# Precursor surge from a run-vent pressure imbalance

**Result.** A source line of volume $V$ is switched from the vent to the run manifold at fixed feed. While its pressure relaxes, it delivers the excess precursor

$$N_{\rm ex}=\frac{yVD}{RT},\qquad D=p_0-p_\infty .$$

Here $p_0$ is the line pressure at switching, $p_\infty$ the steady line pressure afterwards, and $y$ the mole fraction of precursor.

**Margin, on the premises.** $V$ is the volume between the flow controller and the valve. The gas is ideal and isothermal, the pressure is uniform along the line, and the walls neither store nor consume precursor. Line gas and feed have the same $y$. The feed $F$ and the valve flow $J$ are molar flows of the whole mixture, with $J$ positive into the run manifold. "Excess" means delivery beyond the steady amount $yFt$.

## Wrong attempt: the whole line content counted as surge

*This attempt is wrong.* At switching the line holds $n(0)=p_0V/(RT)$ moles of mixture. The line discharges into the run manifold while the feed continues, so

$$\int_0^\infty (J-F)\,dt=n(0),\qquad N_{\rm wrong}=\frac{yVp_0}{RT}.$$

**Margin, on the symptom.** Let the line already be at its new steady pressure, $p_0=p_\infty$. Then $J=F$ from the first instant and there is no surge. The attempt still predicts $yVp_\infty/(RT)>0$.

**Margin, on the faulty line.** The fault is the equation $\int(J-F)\,dt=n(0)$. It sets the final content of the line to zero, whereas the line stays filled at $p_\infty$. The absolute pressure has taken the place of a pressure difference.

## Mended derivation

The mole balance of the line is

$$\frac{dn}{dt}=F-J,\qquad n=\frac{pV}{RT}.$$

Integration from switching to the new steady state gives

$$\int_0^\infty (J-F)\,dt=n(0)-n(\infty)=\frac{V(p_0-p_\infty)}{RT}=\frac{VD}{RT}.$$

Multiplication by the uniform fraction $y$ gives $N_{\rm ex}$.

**Margin, on the missing conductance.** For a linear valve, $J=g(p-p_r)$ with run manifold pressure $p_r$, the steady pressure is $p_\infty=p_r+F/g$. The balance then gives

$$J-F=gD\,e^{-t/\tau},\qquad \tau=\frac{V}{RTg}.$$

The initial surge flow is proportional to $g$ and its duration to $1/g$, so $g$ cancels in the area. Up to time $t$ the excess is

$$N_{\rm ex}(t)=\frac{yVD}{RT}\left(1-e^{-t/\tau}\right).$$

The cancellation does not need linearity. With $J=k(p^2-p_r^2)$ the surge flow is $J-F=k(p^2-p_\infty^2)$, and its time integral is again $VD/(RT)$.

**Margin, on which difference is $D$.** The conductance drops out at given $D$, but it can enter $D$ itself. If linear vent and run valves have conductances $g_v$ and $g_r$, and the line was steady on the vent at manifold pressure $p_v$, then

$$D=p_v-p_r+F\left(\frac1{g_v}-\frac1{g_r}\right).$$

For equal conductances $D$ is the manifold difference $p_v-p_r$.

**Margin, on the sign.** A negative $D$ gives a deficit of size $yV|D|/(RT)$. For the linear valve this requires $F+gD\ge 0$, so that no manifold gas flows back into the line.

## Size of the error for a silane line

A silane mixture line for delta-doped GaAs has $V=$ 5 cm³ and $D=$ 800 Pa (8 mbar). The model assumes:

- temperature 300 K and silane fraction 10⁻⁴
- feed 5 × 10⁻⁶ mol/s of mixture during a pulse of 10 s
- run manifold pressure 10000 Pa and a linear valve with $g=$ 10⁻⁷ mol/(s Pa)
- a planned donor sheet density of 2 × 10¹² cm⁻², with the sheet density proportional to the silane delivered during the pulse.

The steady line pressure is 10050 Pa, so $p_0=$ 10850 Pa. The relaxation time is 0.0200 s. The pulse lasts 499 relaxation times, so the full surge falls within it.

Does a valve of higher conductance deliver a larger surge? The excess silane $N_{\rm ex}(t)$ is plotted for the model value of $g$, half of it and twice it, with $D=$ 800 Pa, $V=$ 5 cm³, $T=$ 300 K and the silane fraction $y$ held fixed. A higher conductance makes the excess rise faster, but all three curves approach the same level $yVD/(RT)$.

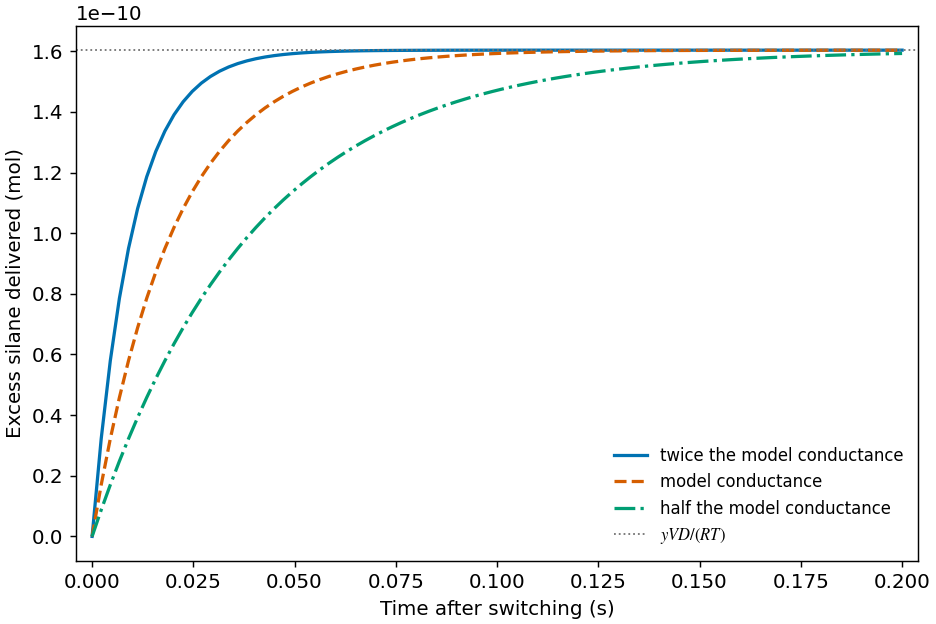

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Excess silane (mol) | 2.17 × 10⁻⁹ | 1.60 × 10⁻¹⁰ |
| Share of planned dose (%) | 43.5 | 3.21 |
| Added sheet density (cm⁻²) | 8.70 × 10¹¹ | 6.41 × 10¹⁰ |

**Margin, on the dose.** The planned dose is $yFt_p$ for pulse length $t_p$. The surge is therefore the share $VD/(RTFt_p)$ of it, and $y$ cancels.

**Margin, on the factor.** The wrong attempt overstates the surge by

$$\frac{N_{\rm wrong}}{N_{\rm ex}}=\frac{p_0}{D}=1+\frac{p_\infty}{D},$$

which is 13.6 in this model. At fixed $p_\infty$ the factor grows without bound as $D$ falls to zero, because the true surge vanishes while the wrong one tends to $yVp_\infty/(RT)$.